The Bloch wall in a perpendicular racetrack: profile, width and energy

Student: A racetrack bit is bounded by a wall between an up domain and a down domain. In a Co/Ni multilayer that wall crosses a stack of different layers, so I doubt that two material constants can describe it.

Lecturer: They can in a model with stated premises. Treat the stack as one homogeneous magnet with effective constants. Let x run along the track, y across its width and z along the film normal. The magnetisation is Ms m, where m is a smooth vector of unit length that depends on x alone. The track is infinitely long, with m_z → +1 as x → −∞ and m_z → −1 as x → +∞. There is no applied field, no current and no chiral exchange.

Student: And the energy?

Lecturer: Per unit volume, with a prime for d/dx, the model takes

e = A|m′|² + K_u(1 − m_z²) + ½μ₀Ms² m_z² + K_x m_x².   (1)

The first term is exchange, and it fixes the convention for the stiffness A: there is no factor ½ in front. The second is uniaxial anisotropy with easy axis z. The last two represent the stray field locally: the third is the cost of magnetic charges on the film surfaces, and the fourth, with K_x > 0, is the cost of volume charges −Ms m_x′ inside the wall.

Student: Then there are four constants, not two.

Lecturer: Two of them merge. Since m_z² = 1 − (1 − m_z²),

K_u(1 − m_z²) + ½μ₀Ms² m_z² = ½μ₀Ms² + K(1 − m_z²),   K = K_u − ½μ₀Ms².   (2)

The constant ½μ₀Ms² is the energy density of a uniform domain, where m_z = ±1. Subtract it, so that the wall energy counts from the uniform state. I assume K > 0, which makes the normal the easy direction. The wall energy per unit area of the yz cross-section is then

σ = ∫ [A|m′|² + K(1 − m_z²) + K_x m_x²] dx,   (3)

with the integral over the whole x axis.

Student: K_x is still there.

Lecturer: A Bloch wall turns in the yz plane, parallel to the wall. Write

m = (0, sin θ, cos θ),   θ(−∞) = 0,   θ(+∞) = π.   (4)

Now m_x = 0, so the K_x term vanishes. Also m′ = θ′(0, cos θ, −sin θ), so |m′|² = θ′². What remains is

σ[θ] = ∫ (Aθ′² + K sin²θ) dx.   (5)

Student: You chose that plane by hand. A wall that leaves it might cost less.

Lecturer: That objection needs a proof, and it will get one after we have a candidate. To find the candidate, replace θ by θ + εη, where η(x) is smooth and vanishes outside a finite interval. For a static wall the derivative of σ with respect to ε vanishes at ε = 0:

0 = 2∫ (Aθ′η′ + K sin θ cos θ η) dx = 2∫ (−Aθ″ + K sin θ cos θ) η dx.

The second form follows by integration by parts; the boundary terms vanish with η. Since η is arbitrary, the bracket is zero:

Aθ″ = K sin θ cos θ.   (6)

Student: That is nonlinear. I would linearise it.

Lecturer: There is no need. Multiply by 2θ′. The left side becomes (Aθ′²)′ and the right side (K sin²θ)′. Hence

Aθ′² − K sin²θ = C,   (7)

with C independent of x.

Student: And now you set C = 0 because it is convenient?

Lecturer: Because the domains require it. As x → −∞, sin θ → 0, so θ′² → C/A. If C were positive, |θ′| would approach a nonzero constant, and θ would run off without limit instead of settling at 0. A negative C would make θ′² negative far out. So C = 0, and

θ′² = sin²θ/Δ²,   Δ = √(A/K).   (8)

Student: A square root has two signs. Perhaps the wall turns forward, then back, then forward again.

Lecturer: Take a point where θ lies between 0 and π; continuity guarantees one. While θ stays in that interval, sin θ > 0, so θ′ is nonzero and cannot change sign. Separate the variables:

dθ/sin θ = ±dx/Δ.

The derivative of ln tan(θ/2) is 1/sin θ, so

ln tan(θ/2) = ±(x − x₀)/Δ.   (9)

At every finite x the right side is finite, so θ never reaches 0 or π and the sign holds along the entire track. The minus sign would take θ from π to 0, against (4). The plus sign gives

θ(x) = 2 arctan exp[(x − x₀)/Δ].   (10)

The constant x₀ is the wall centre, where θ = π/2. With s = (x − x₀)/Δ and tan(θ/2) = exp(s), the half-angle formulas give

m_y = sin θ = 1/cosh s,   m_z = cos θ = −tanh s.   (11)

Student: Then the wall has no edges, because tanh never quite reaches one. What does "width" mean?

Lecturer: It needs a convention. Δ is the width parameter. One definition of a full width uses the tangent to θ(x) at the centre. By (8) its slope is 1/Δ, so a straight line with that slope climbs from 0 to π over the distance

W = πΔ.   (12)

A quoted wall width must therefore say whether it means Δ or πΔ.

The tangent construction that leads to (12) is drawn here on the profile (10), with the position measured from the wall centre in units of Δ. The straight line follows θ(x) near the centre and reaches 0 and π at the two marked positions, a distance W apart. The wall itself is still turning there and approaches the domains only gradually.

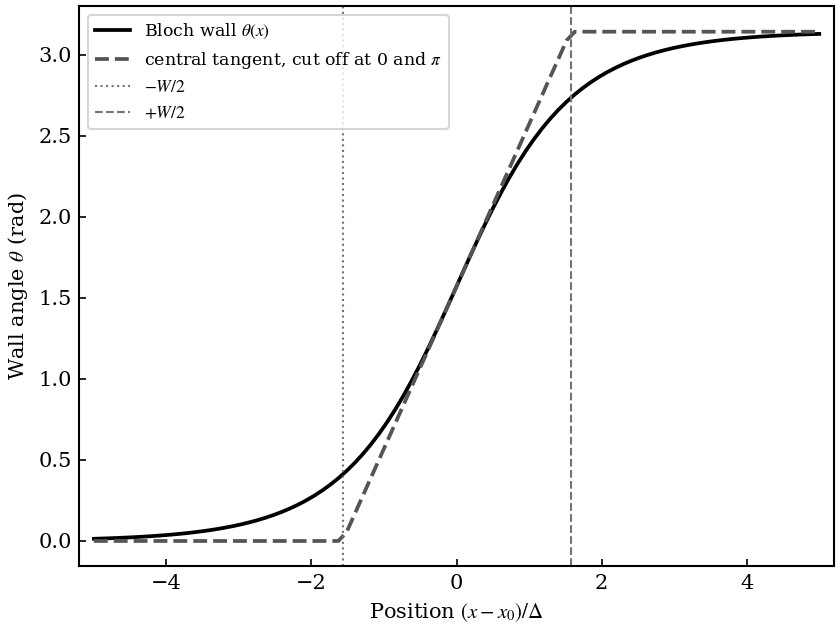

Student: How much of the wall lies inside W?

Lecturer: Measure it by energy. Equation (8) says Aθ′² = K sin²θ at every point, so exchange and anisotropy contribute equally, and the energy density is twice K sin²θ, where sin²θ = 1/cosh²s by (11). Since the integral of 1/cosh²s is tanh s,

σ = 2KΔ ∫ ds/cosh²s = 2KΔ[1 − (−1)] = 4KΔ = 4√(AK).   (13)

Between s = −π/2 and s = +π/2 the same integral gives 4KΔ tanh(π/2). The width W thus holds 91.7 % of the wall energy.

Student: Now my objection. Setting a first derivative to zero finds maxima and saddles too. And you still owe me the walls that leave the yz plane.

Lecturer: Both are settled by a lower bound on (3) for any smooth m(x) with the given domains. Let z be the unit vector along the normal. Because |m| = 1, m·m′ = 0. Therefore

m_z′ = z·m′ = (z − m_z m)·m′.

The vector in the bracket is the part of z perpendicular to m, so its squared length is 1 − m_z². The Cauchy–Schwarz inequality then gives

|m_z′| ≤ √(1 − m_z²) |m′|.   (14)

Student: That bounds a slope, not an energy.

Lecturer: Combine it with a square, which cannot be negative:

[√A |m′| − √K √(1 − m_z²)]² ≥ 0.

Expanding it and using (14),

A|m′|² + K(1 − m_z²) ≥ 2√(AK) |m′| √(1 − m_z²) ≥ 2√(AK) |m_z′|.   (15)

The K_x term in (3) is nonnegative, so dropping it cannot raise the energy. Integrate (15):

σ ≥ 2√(AK) ∫ |m_z′| dx ≥ 2√(AK) |m_z(+∞) − m_z(−∞)| = 4√(AK).   (16)

The Bloch wall (10) has precisely this energy, by (13). It is a global minimum among all profiles that meet the premises, including those that leave the plane.

Student: Might some other profile tie with it?

Lecturer: A tie requires equality at every step. The dropped term must vanish, so m_x = 0 everywhere and m stays in the yz plane. The square must vanish too, which in that plane is |θ′| = |sin θ|/Δ, the equation we solved. What remains free is the centre x₀ and the sign of m_y. The two signs are the two senses of rotation, and they have equal energy because (3) is unchanged when m_y is replaced by −m_y.

Student: If x₀ is free, what holds a bit in place?

Lecturer: In this uniform model, nothing does. The energy σ does not depend on x₀, so there is no energy barrier to shifting the wall. The wall energy is the cost of having the wall, not a barrier against its displacement.

Student: Then give me that cost for a track.

Lecturer: Take a model Co/Ni multilayer racetrack of magnetic thickness t = 3 nm and width w = 100 nm at T = 300 K. The magnetic constants are assumed effective values for the whole stack: A = 10⁻¹¹ J/m, K_u = 6 × 10⁵ J/m³ and Ms = 7 × 10⁵ A/m.

Student: I would put K_u straight into Δ.

Lecturer: Equation (2) comes first. The surface-charge term is ½μ₀Ms² = 3.08 × 10⁵ J/m³, which leaves

K = K_u − ½μ₀Ms² = 2.92 × 10⁵ J/m³.

This is positive, as the derivation requires. Then

Δ = √(A/K) = 5.85 nm,
W = πΔ = 18.4 nm,
σ = 4√(AK) = 0.00684 J/m².

Student: With K_u in place of K I would have found a narrower wall.

Lecturer: Yes: √(A/K_u) = 4.08 nm, because K_u exceeds K. That shortcut leaves out the surface charges.

The wall spans the cross-section wt, so its total energy is

E = σwt = 12.8 eV = 495 k_BT.

These values belong to the model with its assumed constants. They give the width and the creation cost of one static Bloch wall in this track.